\section*{Model and conventions}

I want the ideality factor of the current through one small low-barrier patch in a Schottky contact. The metal fills $z<0$ and an n-type semiconductor fills $z>0$. The distance from the $z$ axis is $\rho$, and $r=(\rho^2+z^2)^{1/2}$. The semiconductor has an isotropic permittivity $\varepsilon$ and a uniform, continuous density $N$ of ionised donors. With $q>0$ the elementary charge and $T$ the temperature, I write
\begin{equation}
V_T=\frac{k_BT}{q},\qquad h=\frac{\varepsilon}{qN},
\end{equation}
so that $h$ is an area per volt.

My unknown is $U$, the conduction-band edge measured from the Fermi level of the metal and divided by $q$. Barriers are therefore in volts. The interface barrier is $\Phi_0$, except on a disc of radius $R$ where it is lower by $D>0$. I take $\Phi_0$, $D$ and $R$ to be independent of bias. In the depletion approximation Poisson's equation and its boundary values are
\begin{equation}\label{eq:poisson}
\nabla^2U=\frac1h,\qquad
U(\rho,0)=\begin{cases}\Phi_0-D,&\rho<R,\\ \Phi_0,&\rho>R.\end{cases}
\end{equation}

A forward bias $V>0$ raises the Fermi level of the semiconductor by $qV$. In the neutral bulk $U=V+\xi$, where $q\xi$ is the height of the band edge above the bulk Fermi level. The band bending far from the patch is
\begin{equation}
V_b=\Phi_0-\xi-V>0,\qquad \frac{dV_b}{dV}=-1 .
\end{equation}
Without the patch, the solution that joins the bulk with zero slope at the depletion edge $z=W$ is
\begin{equation}\label{eq:uniform}
U_0=V+\xi+V_b\Bigl(1-\frac zW\Bigr)^2=\Phi_0-Fz+\frac{z^2}{2h},
\end{equation}
with the depletion width and the magnitude of the interface field given by
\begin{equation}\label{eq:WF}
W=\sqrt{2hV_b},\qquad F=\frac Wh=\frac{2V_b}{W}=\sqrt{\frac{2V_b}{h}} .
\end{equation}
I write $U=U_0+u$. Since $U_0$ carries all the space charge, the patch term $u$ is harmonic.

I call the patch pinched off when $U$ rises from the interface along the axis and passes through a maximum inside the semiconductor. This point will turn out to be a saddle, at depth $z_s$ and of height $\Phi_s$. I call the patch small when
\begin{equation}\label{eq:order}
R\ll z_s\ll W .
\end{equation}

For transport I assume thermionic emission of non-degenerate electrons over the saddle, with their quasi-Fermi level flat from the bulk up to it. The model has no tunnelling, image force or series resistance. The current through the patch is then
\begin{equation}
I=A^*T^2S\,e^{-\Phi_s/V_T}\bigl(e^{V/V_T}-1\bigr).
\end{equation}
Here $A^*$ is the Richardson constant. The effective area $S$ is the integral of $\exp[-(U-\Phi_s)/V_T]$ over the plane $z=z_s$, with $U$ expanded to second order about the saddle. I define the local ideality factor $n_S$ of this current by
\begin{equation}\label{eq:nS}
\frac1{n_S}=V_T\frac{d}{dV}\ln\frac{I}{1-e^{-V/V_T}}
=1-\frac{d\Phi_s}{dV}+V_T\frac{d\ln S}{dV},
\end{equation}
and I reserve $n$ for its value with the area held fixed:
\begin{equation}\label{eq:ndef}
\frac1n=1-\frac{d\Phi_s}{dV}.
\end{equation}
Both routes below lead from this definition to
\begin{equation}\label{eq:result}
\boxed{\;\frac1n=1-\frac{g}{3h^{1/3}V_b^{2/3}},\qquad g=3\Bigl(\frac{DR^2}{4}\Bigr)^{1/3}.\;}
\end{equation}

\section*{First route: construct the barrier and differentiate it}

\subsection*{The potential of the patch}

I treat $u$ as a harmonic function in the whole half-space $z>0$ that decays at infinity, equals $-D$ on the disc and vanishes on the rest of the interface. Poisson's integral formula for the half-space gives
\begin{equation}\label{eq:kernel}
u(\boldsymbol\rho,z)=-\frac{Dz}{2\pi}\int_{\rho'<R}
\frac{d^2\rho'}{\bigl(|\boldsymbol\rho-\boldsymbol\rho'|^2+z^2\bigr)^{3/2}} .
\end{equation}
On the axis the angular integral is $2\pi$, and the radial one is
\begin{equation}
\int_0^R\frac{z\,\rho'\,d\rho'}{(\rho'^2+z^2)^{3/2}}=1-\frac{z}{\sqrt{z^2+R^2}} .
\end{equation}
The axial profile and its slope are therefore
\begin{equation}\label{eq:axis}
U(0,z)=\Phi_0-Fz+\frac{z^2}{2h}-D\Bigl(1-\frac{z}{\sqrt{z^2+R^2}}\Bigr),
\end{equation}
\begin{equation}\label{eq:slope}
\frac{\partial U}{\partial z}(0,z)=-F\Bigl(1-\frac zW\Bigr)+\frac{DR^2}{(z^2+R^2)^{3/2}} .
\end{equation}
At the interface the slope is $D/R-F$. The band edge thus starts upward, as pinch-off requires, when $D>FR$.

Now I use the ordering \eqref{eq:order}. For $r\gg R$ the denominator in \eqref{eq:kernel} becomes $r^3$ and the integral supplies the area $\pi R^2$. For $z\ll W$ I drop $z^2/2h$, whose ratio to $Fz$ is $z/2W$. This leaves
\begin{equation}\label{eq:dipole}
U(\rho,z)=\Phi_0-Fz-\frac{DR^2z}{2(\rho^2+z^2)^{3/2}} .
\end{equation}

\subsection*{The saddle}

The lateral derivative of \eqref{eq:dipole} vanishes on the axis. There $U=\Phi_0-Fz-DR^2/2z^2$, and setting the derivative $-F+DR^2/z^3$ to zero gives
\begin{equation}\label{eq:zs}
z_s=\Bigl(\frac{DR^2}{F}\Bigr)^{1/3}.
\end{equation}
Since $(z_s/R)^3=D/FR$, the premise $R\ll z_s$ already contains the condition $D>FR$. The curvatures at this point are
\begin{equation}\label{eq:curv}
\frac{\partial^2U}{\partial z^2}=-\frac{3F}{z_s},\qquad
\frac{\partial^2U}{\partial\rho^2}=\frac{3F}{2z_s}.
\end{equation}
The point is a maximum along the axis and a minimum across it, so it is a saddle.

By \eqref{eq:zs} the patch term at the saddle is $-DR^2/2z_s^2=-Fz_s/2$. The saddle therefore lies below $\Phi_0$ by
\begin{equation}\label{eq:deltaF}
\delta=\Phi_0-\Phi_s=\tfrac32Fz_s=\tfrac32\,(DR^2)^{1/3}F^{2/3}.
\end{equation}
I insert $F^{2/3}=(2V_b/h)^{1/3}$ and use $\tfrac32\,2^{1/3}=3/4^{1/3}$, which gives
\begin{equation}\label{eq:barrier}
\Phi_s=\Phi_0-g\Bigl(\frac{V_b}{h}\Bigr)^{1/3},\qquad g=3\Bigl(\frac{DR^2}{4}\Bigr)^{1/3}.
\end{equation}

\subsection*{The bias derivative}

Neither $g$ nor $h$ depends on bias, and $dV_b/dV=-1$. Hence
\begin{equation}\label{eq:rise}
\frac{d\Phi_s}{dV}=\frac{g}{3h^{1/3}V_b^{2/3}}=\frac{\delta}{3V_b}>0 .
\end{equation}
Forward bias reduces the band bending and raises the saddle, so $n>1$. Substituting \eqref{eq:rise} in \eqref{eq:ndef} gives the result \eqref{eq:result}. The second form in \eqref{eq:rise} also gives $\Phi_s=\Phi_0-3V_b(1-1/n)$: among small patches at the same band bending, the saddle height falls linearly with $1-1/n$.

\subsection*{The term left out by fixing the area}

The lateral curvature in \eqref{eq:curv} makes the area a Gaussian integral:
\begin{equation}\label{eq:area}
S=\int_0^\infty 2\pi\rho\,\exp\Bigl(-\frac{3F\rho^2}{4z_sV_T}\Bigr)d\rho
=\frac{4\pi V_Tz_s}{3F}=\frac{4\pi}{9}\,gV_T\Bigl(\frac{h}{V_b}\Bigr)^{2/3}.
\end{equation}
Thus $d\ln S/dV=2/(3V_b)$, and \eqref{eq:nS} becomes
\begin{equation}\label{eq:witharea}
\frac1{n_S}=1-\frac{\delta-2V_T}{3V_b}.
\end{equation}
The growth of the area opposes the rise of the saddle, and the ratio of the two terms is $2V_T/\delta$. Holding the area fixed therefore requires $\delta\gg2V_T$. The mean square radius of the Gaussian is $S/\pi=(2V_T/\delta)\,z_s^2$. The same inequality thus confines the current to $\rho\ll z_s$, where the second-order expansion of \eqref{eq:dipole} applies.

\section*{Second route: linear response and a flux balance}

Here I return to \eqref{eq:poisson}--\eqref{eq:WF} and use nothing from the first route. I find how a change of bias is distributed across the depletion layer, which reduces $n$ to a ratio of two lengths. I then obtain the unknown length from Green's identity and a balance of electric flux. The height of the barrier is not needed.

\subsection*{How the bias divides}

Let $w=\partial U/\partial V$ at fixed position. The space charge inside the depletion layer does not change with bias, so differentiating \eqref{eq:poisson} gives $\nabla^2w=0$. The interface values do not change either, so $w=0$ at $z=0$, both on and off the patch.

I take the depletion edge to be the plane $z=W(V)$. On it $U=V+\xi$ and $\partial U/\partial z=0$ at every bias. Differentiating the first of these conditions along the moving edge gives
\begin{equation}
w+\frac{\partial U}{\partial z}\frac{dW}{dV}=1,
\end{equation}
and the second condition reduces this to $w=1$ at $z=W$. A bounded harmonic function in a slab is fixed by its values on the two faces, so
\begin{equation}\label{eq:w}
w=\frac zW .
\end{equation}

Suppose that $U$ has a non-degenerate stationary point $\mathbf r_s$, which I establish below. By the implicit function theorem it moves smoothly with bias, and the chain rule gives
\begin{equation}
\frac{d\Phi_s}{dV}=w(\mathbf r_s)+\nabla U(\mathbf r_s)\cdot\frac{d\mathbf r_s}{dV}.
\end{equation}
The gradient vanishes at $\mathbf r_s$, so the displacement of the point contributes nothing. With \eqref{eq:ndef} and \eqref{eq:w} I obtain a lever rule,
\begin{equation}\label{eq:lever}
\frac1n=1-\frac{z_s}{W}.
\end{equation}
Of a small increase in bias, the fraction $z_s/W$ drops between the metal and the saddle. The remainder drops between the saddle and the bulk and lowers the barrier seen by electrons coming from the bulk.

\subsection*{The strength of the patch}

For this step I allow any barrier lowering $\Delta(x,y)\ge0$ confined to $\rho<R$, and I define
\begin{equation}
M=\int\Delta\,dx\,dy ,
\end{equation}
which is $\pi R^2D$ for the uniform disc. Outside the patch $u$ vanishes on the interface. Odd reflection in $z$ therefore continues it to a harmonic function everywhere outside the sphere $r=R$. I require it to decay at large $r$, so it has an expansion in spherical harmonics that are odd in $z$:
\begin{equation}\label{eq:multi}
u=\frac{b\cos\theta}{r^2}+\sum_{l\ge2}\frac{Y_l(\theta,\varphi)}{r^{l+1}} .
\end{equation}
The polar angle $\theta$ is measured from the $z$ axis, and $Y_l$ is a combination of harmonics of degree $l$. There is no term with $l=0$, because a constant is even in $z$.

To find $b$, I apply Green's second identity to the harmonic functions $u$ and $z$ on a half-ball of radius $r>R$. With $\partial_\nu$ the outward normal derivative,
\begin{equation}
\oint\bigl(u\,\partial_\nu z-z\,\partial_\nu u\bigr)\,dA=0 .
\end{equation}
A step in $\Delta$ at the rim adds nothing, since the integrand stays bounded on a thin tube around the rim while the area of the tube shrinks to zero. On the flat face $z=0$, $\partial_\nu z=-1$ and $u=-\Delta$, so this face contributes $M$.

On the curved face a term of degree $l$ gives the integrand $(l+2)\,r^{-l-1}Y_l\cos\theta$. The product $Y_l\cos\theta$ is even in $z$, so its integral over the hemisphere is half that over the sphere. It vanishes for $l\ge2$ by orthogonality. The first term of \eqref{eq:multi} contributes
\begin{equation}
\int_0^{\pi/2}\frac{3b\cos^2\theta}{r^2}\,2\pi r^2\sin\theta\,d\theta=2\pi b .
\end{equation}
The two faces must cancel, and therefore
\begin{equation}
b=-\frac{M}{2\pi}.
\end{equation}

\subsection*{The surface that no field line crosses}

For a patch of fixed shape and depth, scaling all lengths shows that $Y_l$ is proportional to $R^{l+1}$. The term of degree $l$ is then of order $(R/r)^{l-1}$ relative to the first. In the range $R\ll r\ll W$ I keep the first term and replace $U_0$ by $\Phi_0-Fr\cos\theta$. The gradient of $U$ has the components
\begin{equation}\label{eq:grad}
\frac{\partial U}{\partial r}=-\Bigl(F-\frac{M}{\pi r^3}\Bigr)\cos\theta,\qquad
\frac1r\frac{\partial U}{\partial\theta}=\Bigl(F+\frac{M}{2\pi r^3}\Bigr)\sin\theta .
\end{equation}
Its flux through a hemisphere of radius $r$ is $M/r-\pi r^2F$. The contributions of the patch and of the depletion field balance at the radius
\begin{equation}\label{eq:a}
a=\Bigl(\frac{M}{\pi F}\Bigr)^{1/3}.
\end{equation}
By \eqref{eq:grad} the radial component vanishes at every point of this hemisphere, so no field line crosses it.

Along each ray into the semiconductor, $U$ rises for $r<a$ and falls for $r>a$. The hemisphere is thus a ridge that encloses the patch, and every path between the patch and the bulk has to cross it. On the ridge the tangential gradient is $\tfrac32F\sin\theta$, so $U$ increases from the pole towards the interface. The pole is the lowest crossing. Both components of the gradient pass linearly through zero there, which makes it the non-degenerate saddle that I supposed. Hence $z_s=a$.

From \eqref{eq:WF} I have $FW^3=2V_bW^2=4hV_b^2$, so that
\begin{equation}
\Bigl(\frac aW\Bigr)^3=\frac{M}{\pi FW^3}=\frac{M}{4\pi hV_b^2}.
\end{equation}
The lever rule \eqref{eq:lever} now gives
\begin{equation}\label{eq:general}
\frac1n=1-\frac{(M/4\pi)^{1/3}}{h^{1/3}V_b^{2/3}} .
\end{equation}
For the disc, $(M/4\pi)^{1/3}=(DR^2/4)^{1/3}=g/3$, and this is again \eqref{eq:result}.

\section*{What each route assumes}

\subsection*{Shared premises}

Both routes treat one isolated patch in the depletion approximation, with continuous uniform doping, isotropic permittivity and interface barriers that do not depend on bias. Both use thermionic emission with a flat quasi-Fermi level, and both hold the effective area fixed. The factor $n$ belongs to the current through the patch, without the parallel current through the rest of the contact. Both need the ordering \eqref{eq:order}, whose two small parameters are
\begin{equation}
\frac{R}{z_s}=\Bigl(\frac{FR}{D}\Bigr)^{1/3},\qquad \frac{z_s}{W}=1-\frac1n .
\end{equation}
The result is therefore derived for $1-1/n\ll1$. Since $z_s/W$ grows as $V_b^{-2/3}$, this premise excludes the approach to flat band.

\subsection*{Premises of the first route}

The first route assumes a circular patch of uniform depth, and it solves for $u$ in a half-space with no condition at the depletion edge. The potential that this leaves on the axis at $z=W$ is, to leading order in $R/W$,
\begin{equation}\label{eq:edge}
u(0,W)=-\frac{DR^2}{2W^2}=-V_b\Bigl(\frac{z_s}{W}\Bigr)^3 ,
\end{equation}
which is of third order in $z_s/W$ relative to the band bending. The route differentiates an approximate barrier, so it needs the ordering \eqref{eq:order} over an interval of bias. In return it supplies the saddle height, the effective area and the condition $\delta\gg2V_T$ for holding that area fixed.

\subsection*{Premises of the second route}

The lever rule assumes a flat depletion edge and a non-degenerate saddle. The flat edge amounts to dropping the disturbance \eqref{eq:edge}. The rule uses neither the shape of the patch nor $R\ll z_s$. The ordering \eqref{eq:order} and the decay of $u$ at large distance enter afterwards, when I locate the saddle. Circular symmetry is not needed there either, so \eqref{eq:general} extends the result to a small patch of any shape, with $g=3(M/4\pi)^{1/3}$. The fixed area is a bare premise of this route, which gives no estimate of the area term.

\subsection*{The size of the dropped terms}

Combining the routes lets me measure the effect of the ordering. In the unexpanded profile \eqref{eq:axis} the bias enters through $F$, and $dF/dV=-1/W$. Thus $\partial U/\partial V=z/W$ holds for that profile too. If its maximum lies at $z_*=\lambda z_s$, with $z_s$ still given by \eqref{eq:zs}, its fixed-area ideality factor is $1/n_*=1-\lambda z_s/W$. Setting the slope \eqref{eq:slope} to zero gives
\begin{equation}\label{eq:lambda}
\Bigl(1-\lambda\frac{z_s}{W}\Bigr)\Bigl(\lambda^2+\frac{R^2}{z_s^2}\Bigr)^{3/2}=1 .
\end{equation}
To first order in $R^2/z_s^2$ and $z_s/W$, the root near unity is
\begin{equation}\label{eq:first}
\lambda=1-\frac{R^2}{2z_s^2}+\frac{z_s}{3W}.
\end{equation}
The finite radius moves the saddle towards the metal and lowers $n$. The curvature of the band moves it away and raises $n$.

For numbers I take a model of a Ni/n-GaN contact at 300 K. I use the static dielectric constant of GaN along $c$, 10.4 (compiled value, Ioffe Institute), and assume it to be isotropic. I assume a donor density $N=10^{17}$ cm$^{-3}$ and a zero-bias band bending of 1.0 V. The defect is a disc with assumed radius $R=3$ nm and assumed depth $D=0.7$ V. The following values belong to this model. It has $h=5750$ nm$^2$/V and $g=3.49$ V$^{1/3}$\,nm$^{2/3}$. In the table $n$ comes from \eqref{eq:result}, $n_*$ from the numerical root of \eqref{eq:lambda}, and $n_S$ from \eqref{eq:witharea}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$V$ (V) & $W$ (nm) & $z_s$ (nm) & $\delta$ (V) & $n$ & $n_*$ & $n_S$\\
\hline
0.1 & 102 & 7.09 & 0.188 & 1.075 & 1.069 & 1.053\\
0.3 & 89.7 & 7.39 & 0.173 & 1.090 & 1.084 & 1.061\\
0.5 & 75.8 & 7.82 & 0.155 & 1.115 & 1.110 & 1.074\\
\hline
\end{tabular}
\end{center}

As the forward bias grows, the saddle rises and moves deeper while the depletion layer narrows, so $n$ increases. At $V=0.3$ V the small parameters are $R/z_s=0.406$ and $z_s/W=0.0824$. Equation \eqref{eq:lambda} gives $\lambda=0.944$, against 0.945 from \eqref{eq:first}. At all three biases the closed formula overestimates $1-1/n_*$ by less than a tenth. The area term at $V=0.3$ V is a fraction $2V_T/\delta=0.30$ of the barrier term, which exceeds $1-\lambda=0.056$. For this model patch, holding the area fixed changes $1/n$ more than the small-patch expansion does.

The plot below follows $n$, $n_*$ and $n_S$ against forward bias for the same patch, with $R=3$ nm and $D=0.7$ V, at 300 K. All three rise as the band bending falls, and $n_S$ stays below the other two by more than they differ from each other. The curves of $n$ and $n_*$ cross near $V=0.73$ V, where the finite radius and the curvature of the band shift the saddle by opposite amounts and $\lambda=1$.

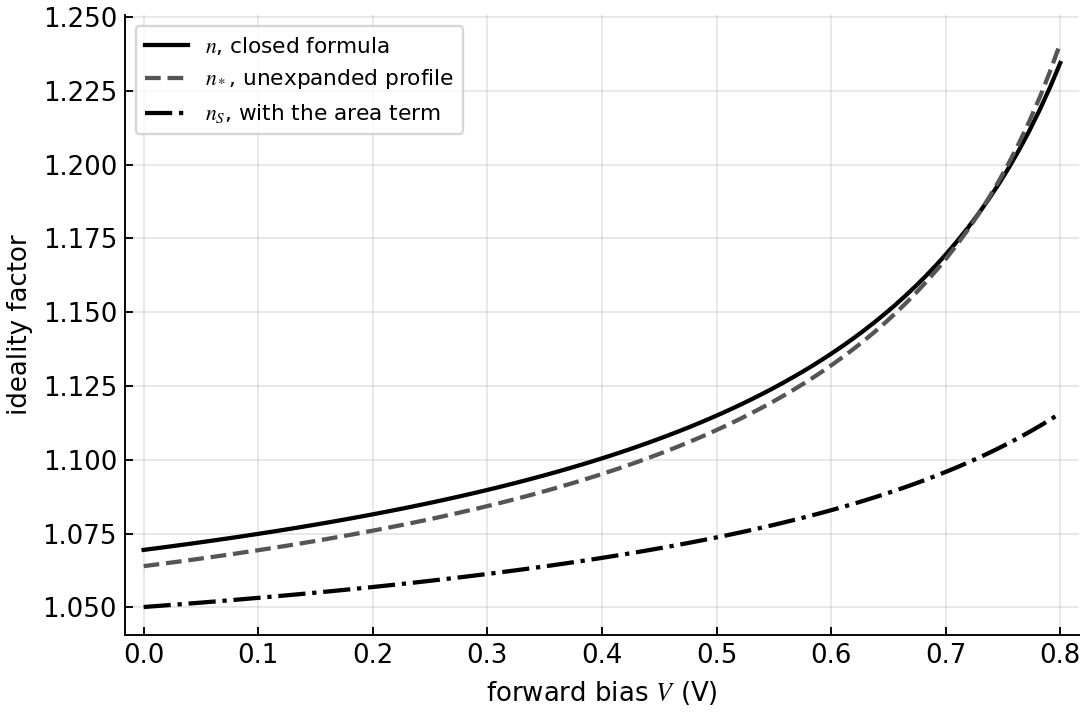

